# At what roughness is van der Waals adhesion least in the Rumpf model, and how does it scale?

## Question

A silicon nitride particle of diameter 300 nm rests on a polymer carrier. I treat it as a sphere of radius $R$ on one hemispherical asperity of radius $r$, with Hamaker constant $A$ and contact gap $z_0$, and write the adhesion force as

$$F=\frac{A}{6}\left[\frac{r}{z_0^2}+\frac{R}{(z_0+r)^2}\right].$$

The first term rises with $r$ and the second falls. Where is the minimum, how deep and wide is it, and how does it scale? And why does this force grow without bound at large $r$, when a very large bump should act like a flat surface?

## Answer

Your expression is the $r\ll R$ form of the Rumpf force, so it does not describe large bumps. Its minimum lies at

$$r_*\simeq(2Rz_0^2)^{1/3}-z_0 ,$$

which satisfies $r_*\ll R$ when $R\gg z_0$. To leading order the force there grows as $R^{1/3}$, whereas on a flat carrier it grows as $R$.

### 1. Premises

Take rigid, homogeneous bodies whose atoms attract across the gap with the non-retarded, pairwise additive energy $-C/\ell^6$ at separation $\ell$. With number densities $n_1$ and $n_2$, define $A=\pi^2Cn_1n_2>0$. No other force acts. The carrier is a half-space plus one hemisphere, and the particle is centred above the apex at a fixed gap $z_0\ll R$. Attraction is counted positive, so $F$ is the normal force needed for detachment.

Two half-spaces a distance $d$ apart attract with the Hamaker pressure $A/(6\pi d^3)$. For curved surfaces of reduced radius $a$, the gap at distance $\sigma$ from the axis is $d+\sigma^2/2a$. The Derjaguin approximation, whose premise is that $d$ is small against both radii, sums the pressure over this profile:

$$\int_0^\infty\frac{A\,2\pi\sigma\,d\sigma}{6\pi\,(d+\sigma^2/2a)^3}=\frac{Aa}{6d^2}.$$

For the asperity, $a=rR/(r+R)$ and $d=z_0$. For the half-space, $a=R$ and $d=z_0+r$. Adding the two gives

$$F=\frac{A}{6}\left[\frac{rR}{(r+R)\,z_0^2}+\frac{R}{(z_0+r)^2}\right].\tag{1}$$

Replacing $rR/(r+R)$ by $r$ recovers your formula. Both terms meet the Derjaguin premise for $z_0\ll r\ll R$. For $r\ge R$ the second does not, but it is then less than $2(z_0/R)^2$ times the first. I take (1) as the definition of the model for all $r\ge0$, and examine the Derjaguin step in section 6.

### 2. Dimensional analysis

The five quantities $F$, $A$, $r$, $R$, $z_0$ involve two dimensions, energy and length, so they form three dimensionless groups. Choose

$$x=\frac{r}{z_0},\qquad \rho=\frac{R}{z_0},\qquad f=\frac{F}{F_0},\qquad F_0=\frac{AR}{6z_0^2},$$

where $F_0$ is the force on a flat carrier. Then

$$f=\frac{x}{x+\rho}+\frac{1}{(1+x)^2}.\tag{2}$$

Since $A$ is the sole energy among the parameters, it multiplies every force and drops out of every crossover length. It has no small or large regime of its own.

Dimensions require $r_*=z_0\,g(\rho)$ but leave the function $g$ open. A balance of terms fixes its exponent. For $1\ll x\ll\rho$ the two terms of (2) are $x/\rho$ and $1/x^2$, which are comparable at $x\sim\rho^{1/3}$. The problem therefore has three lengths that separate as $\rho$ grows:

$$z_0\ll(Rz_0^2)^{1/3}\ll R .$$

### 3. Four regimes of the asperity radius

Expanding each term of (2) as a binomial series gives the leading behaviour and its first corrections.

| Regime | Range | Expansion of $f$ | Leading force |
|---|---|---|---|
| I | $x\ll1$ | $1-(2-1/\rho)\,x+\dots$ | $AR/6z_0^2$ |
| II | $1\ll x\ll\rho^{1/3}$ | $x^{-2}\,(1-2/x+x^3/\rho+\dots)$ | $AR/6r^2$ |
| III | $\rho^{1/3}\ll x\ll\rho$ | $(x/\rho)(1-x/\rho+\rho/x^3+\dots)$ | $Ar/6z_0^2$ |
| IV | $x\gg\rho$ | $1-\rho/x+\dots$ | $AR/6z_0^2$ |

In I and II the half-space supplies most of the force, and the asperity acts as a spacer. In III the asperity supplies most of it, and the particle size drops out at leading order. In IV the force returns to $F_0$ from below, which is the flat limit you asked for.

**From I to II.** Define the crossover by $f=1/2$. To first order in $1/\rho$, this reads $(1+x)^{-2}=1/2-x/\rho$, or $1+x=\sqrt2\,(1+x/\rho)$. One iteration gives

$$x_{\rm low}\simeq(\sqrt2-1)\left(1+\frac{\sqrt2}{\rho}\right).$$

The force is thus halved by an asperity smaller than the gap itself, at a radius independent of $R$ to leading order.

**From II to III.** Define this crossover by equality of the two terms, $x(1+x)^2=x+\rho$, which simplifies to

$$x^2(x+2)=\rho.\tag{3}$$

With $x=w-2/3$ it becomes $w^3-4w/3+16/27=\rho$, so for large $\rho$

$$x_{\rm eq}\simeq\rho^{1/3}-\frac23+\frac{4}{9\rho^{1/3}}.$$

**From III to IV.** Here $f$ passes $1/2$ again. Near $x=\rho$ we have $f\simeq1/2+(x-\rho)/4\rho+1/\rho^2$, so

$$x_{\rm high}\simeq\rho-\frac4\rho .$$

### 4. The minimum

**Existence and uniqueness.** The slope

$$\frac{df}{dx}=\frac{\rho}{(x+\rho)^2}-\frac{2}{(1+x)^3}$$

has the sign of $Q-1$, where

$$Q=\frac{\rho\,(1+x)^3}{2(x+\rho)^2},\qquad \frac{d\ln Q}{dx}=\frac{x+3\rho-2}{(1+x)(x+\rho)}.$$

For $\rho>2/3$, $Q$ rises monotonically from $1/2\rho<1$ to infinity. There is then one stationary point, and it is the global minimum.

**Position.** Introduce $y=1+x$ and the large parameter $s=(2\rho)^{1/3}$. The condition $Q=1$ becomes

$$y=s\left[1+\frac{2(y-1)}{s^3}\right]^{2/3}.\tag{4}$$

The bracket is $1+r/R$. Setting it to one gives $y=s$, the result quoted at the top. That root has $r>0$ for $R>z_0/2$, a condition already contained in the premise $R\gg z_0$.

Inserting $y=s$ on the right of (4) and expanding gives the corrections:

$$x_*=s-1+\frac{4}{3s}-\frac{4}{3s^2}+O(s^{-3}).\tag{5}$$

Because $r_*/R\simeq2/s^2$, the optimum moves deeper into the range $r\ll R$ as the particle grows.

**Depth.** In units of $A/6z_0$ the force is

$$\rho f=x-\frac{x^2}{\rho}+\dots+\frac{s^3}{2y^2}.$$

At $y=s$ the first and last terms add to $3s/2-1$, and the second contributes $-2/s$ at leading order. The shift of the minimum in (5) enters at order $s^{-3}$, since the curvature there is $3/s$ to leading order. Hence

$$F_{\min}=\frac{A}{6z_0}\left[\frac{3s}{2}-1-\frac2s+O(s^{-2})\right].\tag{6}$$

The leading scaling laws are

$$r_*\simeq2^{1/3}R^{1/3}z_0^{2/3},\qquad F_{\min}\simeq\frac{A}{4}\left(\frac{2R}{z_0^4}\right)^{1/3},\qquad \frac{F_{\min}}{F_0}\simeq3\left(\frac{z_0}{2R}\right)^{2/3}.$$

In this limit the asperity contributes $s$ and the half-space $s/2$, so the asperity carries two thirds of the force. The minimum accordingly lies a factor $2^{1/3}$ above the point where the two terms are equal.

**Width.** Put $y=us$ and let $s\to\infty$ at fixed $u$. The curve loses all its parameters:

$$\frac{F}{F_{\min}}\to\frac{2u+u^{-2}}{3}=1+(u-1)^2-\frac43(u-1)^3+\dots$$

The force stays below $2F_{\min}$ between the positive roots of $2u^3-6u^2+1=0$, which are $u_-=$ 0.442 and $u_+=$ 2.94. For large particles this window spans a factor of 6.7 in $r$.

### 5. Varying the particle radius or the gap

**Particle radius.** On a given carrier $r$ is fixed. Define $R_1=r(z_0+r)^2/z_0^2$, so that (1) reads

$$F=\frac{Ar}{6z_0^2}\left[\frac{R}{R+r}+\frac{R}{R_1}\right].$$

For $r\gg z_0$ we have $R_1\simeq r^3/z_0^2\gg r$, and three regimes appear.

| Range | Force |
|---|---|
| $z_0\ll R\ll r$ | $\dfrac{AR}{6z_0^2}\left(1-\dfrac Rr+\dfrac{r}{R_1}+\dots\right)$ |
| $r\ll R\ll R_1$ | $\dfrac{Ar}{6z_0^2}\left(1-\dfrac rR+\dfrac{R}{R_1}+\dots\right)$ |
| $R\gg R_1$ | $\dfrac{AR}{6(z_0+r)^2}\left(1+\dfrac{R_1}{R}+\dots\right)$ |

The force rises linearly, levels off near $R=r$, and rises linearly again beyond $R=R_1-r$, where the two terms are equal. The second slope is smaller than the first by a factor of about $(z_0/r)^2$. The $R^{1/3}$ law is the lower envelope of these curves: it applies when $r$ is chosen anew for each particle size.

**Gap.** At fixed $r\ll R$, equation (3) is a quadratic in $z_0$, namely $Rz_0^2-2r^2z_0-r^3=0$. Its positive root is

$$z_{\rm eq}=\sqrt{\frac{r^3}{R}}\left(1+\sqrt{\frac rR}+\dots\right).$$

For $z_0\ll z_{\rm eq}$ the contact dominates:

$$F=\frac{A\,rR}{6(r+R)z_0^2}\left[1+\frac{(r+R)z_0^2}{r^3}+\dots\right].$$

For $z_{\rm eq}\ll z_0\ll r$ the system is in regime II, where the leading force is independent of the gap. For $r\ll z_0\ll R$ it is in regime I, and the inverse-square law returns with $R$ as its prefactor in place of $r$.

### 6. Which terms survive without the Derjaguin step?

At the optimum $z_0/r\simeq1/s$, the same small parameter as in (5) and (6). The Derjaguin step can therefore alter the corrections, and a direct pairwise sum shows which ones.

Differentiating the Hamaker pressure shows that a half-space attracts matter at distance $d$ with a force $A/(2\pi d^4)$ per volume. A spherical cap of radius $a$ and height $H$ has cross-section $\pi(2ah-h^2)$ at depth $h$ below its apex. With the apex at distance $d$, the force on it is

$$\frac A2\int_0^H\frac{2ah-h^2}{(d+h)^4}\,dh .$$

For the particle above the half-space, set $a=R$, $H=2R$ and $d=z_0+r$. For the asperity, with $r\ll R$, treat the particle as a half-space and set $a=H=r$ and $d=z_0$. The results are

$$F_{\rm plane}=\frac{A}{6z_0}\,\frac{\rho}{y^2}\left(1+\frac{y}{2\rho}\right)^{-2},\qquad F_{\rm asp}=\frac{A}{6z_0}\left(y-2+\frac{2}{y^2}-\frac{1}{y^3}\right).$$

Compare these with $\rho/y^2$ and $y-1$, in units of $A/6z_0$ and near $y=s$. The first changes by $-1/y$ at leading order, and the second by $-1+2/y^2-1/y^3$. The constant $-1$ lowers the force without moving the minimum.

The remaining changes, like the term $-x^2/\rho$ from the particle's curvature, are at most of order $1/s$, with slopes at most of order $1/s^2$. Dividing such a slope by the curvature $3/s$ gives a shift of order $1/s$. The pairwise sum thus has

$$x_*=s-1+O(s^{-1}),\qquad F_{\min}=\frac{A}{6z_0}\left[\frac{3s}{2}-2+O(s^{-1})\right].$$

The position $(2Rz_0^2)^{1/3}-z_0$ and the leading force survive. The higher terms of (5) and the corrections in (6) belong to formula (1).

For $x\ll1$, $F_{\rm asp}$ starts as $2x^3$ in these units, in place of $x$. To first order in $1/\rho$, the half-space term gives $F_{\rm plane}/F_0=1-1/\rho-(2-1/\rho)\,x+\dots$, so the slope of regime I survives to this order, while the value at $x=0$ is lowered by $1/\rho$.

### 7. Numbers for your particle

The radius is $R=$ 150 nm. For the nitride–polymer pair I assume the round model parameters $A=$ 1.0 × 10⁻¹⁹ J and $z_0=$ 0.4 nm, so the following values are the model's and not measured properties of these materials. They give $\rho=$ 375, $s=$ 9.09 and $F_0=$ 15.6 nN.

The table compares the expansions with numerical roots obtained from (2).

| Landmark | $r$ from expansion (nm) | $r$ from root (nm) | $F$ at root (nN) |
|---|---|---|---|
| $F=F_0/2$, falling | 0.1663 | 0.1663 | 7.81 |
| $F=2F_{\min}$, falling | 1.21 | 1.26 | 1.04 |
| Equal terms | 2.642 | 2.641 | 0.541 |
| Minimum | 3.286 | 3.287 | 0.519 |
| $F=2F_{\min}$, rising | 10.3 | 10.4 | 1.04 |
| $F=F_0/2$, rising | 149.996 | 149.996 | 7.81 |

The short formula $(2Rz_0^2)^{1/3}-z_0$ gives 3.23 nm, which is 1.6% below the root. At the minimum the adhesion is reduced by a factor of 30.1, and the asperity carries 64.6% of it.

The leading term of (6) gives 0.568 nN, and its three terms give 0.517 nN. The constant found in section 6 lowers the force by $A/6z_0=$ 0.0417 nN, or 8.0% of $F_{\min}$.

With the same assumed $A$ and $z_0$, other particle sizes give:

| Diameter (nm) | $r_*$, short formula (nm) | $r_*$, root of (4) (nm) | $F_0$ (nN) | $F_{\min}$ (nN) | $F_0/F_{\min}$ |
|---|---|---|---|---|---|
| 30 | 1.29 | 1.39 | 1.56 | 0.211 | 7.42 |
| 300 | 3.23 | 3.29 | 15.6 | 0.519 | 30.1 |
| 3000 | 7.43 | 7.46 | 156 | 1.18 | 133 |

Across this table $F_0$ grows by a factor of 100 and $F_{\min}$ by 5.59, against 4.64 for the pure cube-root law.

A single dip, deeper relative to $F_0$ and at larger $r$ for larger particles, marks each curve of the force (1) against asperity radius, drawn for these three diameters with $A=$ 1.0 × 10⁻¹⁹ J and $z_0=$ 0.4 nm. For the 300 nm particle, your $r\ll R$ formula follows (1) closely through the minimum at $r_*=$ 3.29 nm. The two part as $r$ approaches $R$: your formula keeps rising, while (1) returns to the flat-carrier value $F_0=$ 15.6 nN.

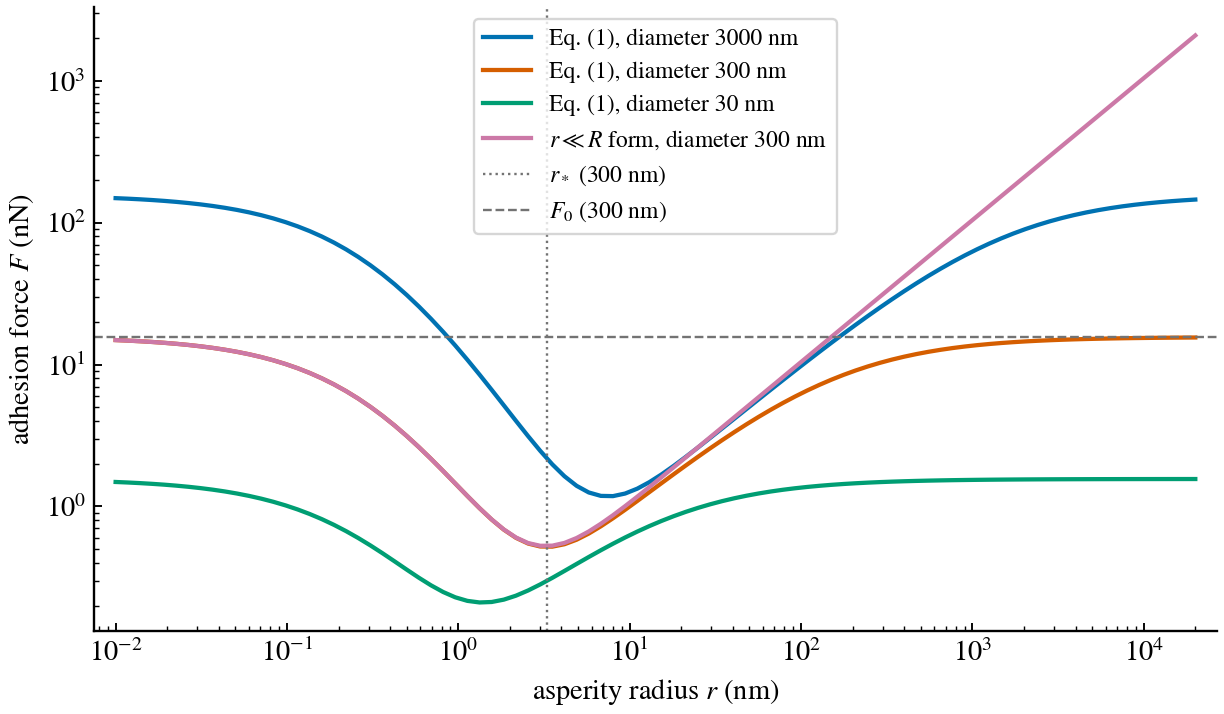

Of the two assumed parameters, $A$ rescales all forces and leaves all radii unchanged. Doubling $z_0$ for the 300 nm particle multiplies $r_*$ by 1.55 and $F_{\min}$ by 0.386, against the leading-order factors $2^{2/3}=$ 1.59 and $2^{-4/3}=$ 0.397.